\section*{Surface mobility from the roughness of plated gold}

Two films are grown at $v=2$~nm/s for $t=1000$~s in chloride-poor and chloride-rich gold baths. We want the smoothing coefficient $K$ and the volume $\Omega$ deposited per random arrival. The data, made for this exercise, are the rms roughness $w$ and the wavenumber $q_h$ at which the height spectrum falls to half its long-wavelength limit.

\begin{center}
\begin{tabular}{lcc}
Bath & $w$ (nm) & $q_h$ (nm$^{-1}$) \\ \hline
1, chloride-poor & 0.44 & 0.22 \\
2, chloride-rich & 0.23 & 0.12
\end{tabular}
\end{center}

Errors are independent, with standard deviations $\sigma_w=0.05$ in $\ln w$ and $\sigma_q=0.04$ in $\ln q_h$; $v$ and $t$ are taken as error-free.

\subsection*{Forward model}

Assume an initially flat, unbounded surface with small slopes, on which pointlike atoms arrive independently at a uniform mean rate and do not redissolve. Surface diffusion smooths the height deviation $h$ from the mean:
\begin{equation}
\partial_t h=-K\nabla^4h+\eta .
\end{equation}
The Poisson count on area $a$ in time $\tau$ has mean and variance $va\tau/\Omega$. Each atom raises that patch by $\Omega/a$, giving height variance $\Omega v\tau/a$, so
\begin{equation}
\langle\eta(\mathbf r,t)\eta(\mathbf r',t')\rangle=\Omega v\,\delta^2(\mathbf r-\mathbf r')\,\delta(t-t').
\end{equation}
Each Fourier amplitude decays at rate $Kq^4$. The spectrum, normalised by $w^2=\int S\,d^2q/(2\pi)^2$, therefore accumulates as
\begin{equation}
S=\Omega v\int_0^t e^{-2Kq^4\tau}d\tau=\Omega vt\,f(q^4\ell^4),\qquad f(x)=\frac{1-e^{-x}}{x},
\end{equation}
where $\ell=(2Kt)^{1/4}$. Substituting $u=q^2\ell^2$ gives
\begin{equation}\label{eq:w}
w^2=\frac{\Omega vt}{4\pi\ell^2}\int_0^\infty\frac{1-e^{-u^2}}{u^2}\,du=\frac{\Omega v}{2}\sqrt{\frac{t}{8\pi K}},
\end{equation}
since integration by parts turns the integral into $2\int_0^\infty e^{-u^2}du=\sqrt\pi$. Thus $w\propto t^{1/4}$, and roughness measurements at any number of times fix $\Omega/\sqrt K$ without separating the two parameters.

\subsection*{Inversion and errors}

The spectrum separates them. Since $f$ decreases monotonically from 1 to 0, $f(x_h)=1/2$ has a single root, $x_h=1.594$. Combining $q_h^4\ell^4=x_h$ with Eq.~\eqref{eq:w} yields
\begin{equation}
K=\frac{x_h}{2tq_h^4},\qquad \Omega=\frac{4\sqrt{\pi x_h}\,w^2}{vtq_h^2}.
\end{equation}
Taking logarithms,
\begin{equation}
\delta\ln K=-4\,\delta\ln q_h,\qquad \delta\ln\Omega=2\,\delta\ln w-2\,\delta\ln q_h .
\end{equation}
With $\sigma^2=\sigma_w^2+\sigma_q^2$, the standard deviations of $\ln K$ and $\ln\Omega$ are $4\sigma_q$ and $2\sigma$. Their covariance is $8\sigma_q^2$, so their correlation coefficient is $\sigma_q/\sigma=0.62$. With errors propagated to first order, the model parameters are:

\begin{center}
\begin{tabular}{lccc}
Bath & $K$ (nm$^4$/s) & $\Omega$ (nm$^3$) & $\ell$ (nm) \\ \hline
1 & $0.34\pm0.05$ & $0.018\pm0.002$ & 5.1 \\
2 & $3.8\pm0.6$ & $0.016\pm0.002$ & 9.4
\end{tabular}
\end{center}

\subsection*{The effect of chloride}

The difference $\ln(\Omega_1/\Omega_2)=0.09$ is smaller than its standard deviation $2\sqrt2\,\sigma=0.18$, so the data are consistent with a common $\Omega$. Adopting this gives two independent estimates of $R=K_2/K_1$:
\begin{equation}
R_q=\left(\frac{q_{h1}}{q_{h2}}\right)^4=11.3,\qquad R_w=\left(\frac{w_1}{w_2}\right)^4=13.4.
\end{equation}
Their logarithms have standard deviations $4\sqrt2\,\sigma_q$ and $4\sqrt2\,\sigma_w$. Inverse-variance weighting gives
\begin{equation}
\ln R=\frac{\sigma_w^2\ln R_q+\sigma_q^2\ln R_w}{\sigma^2},\qquad \sigma_{\ln R}=\frac{4\sqrt2\,\sigma_w\sigma_q}{\sigma}.
\end{equation}
In this model the chloride-rich bath raises $K$ by a factor $R=12\pm2$, which by Eq.~\eqref{eq:w} lowers the roughness at equal rate and time by a factor $R^{1/4}=1.86\pm0.08$.

The wavenumber $q$ is varied in the plot of the model spectrum $S$, drawn with each bath's tabulated $K$ and $\Omega$ at $v=2$~nm/s and $t=1000$~s. The long-wavelength plateaus $\Omega vt$ nearly coincide, but the chloride-rich spectrum has fallen to half already at $q_{h2}=0.12$~nm$^{-1}$, against $q_{h1}=0.22$~nm$^{-1}$ for the chloride-poor one. The difference in roughness thus comes mainly from the shorter wavelengths, where $S\approx\Omega v/(2Kq^4)$ and the larger $K$ lowers the spectrum.

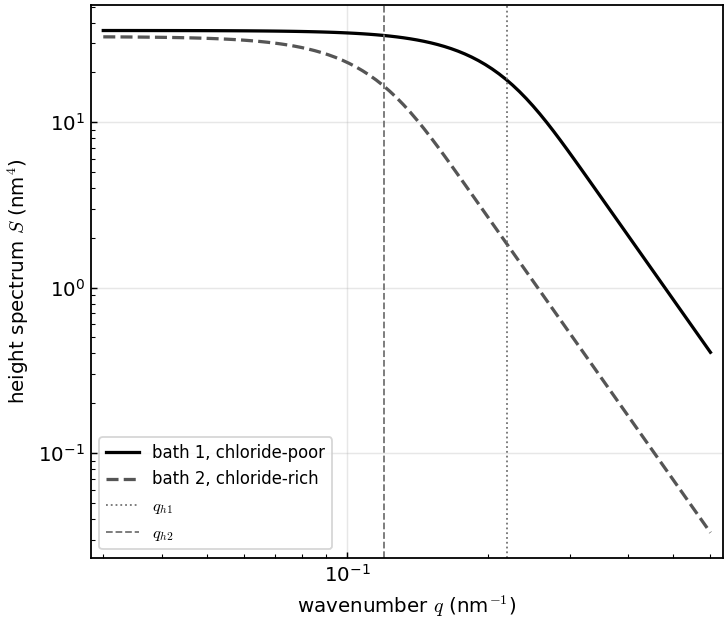

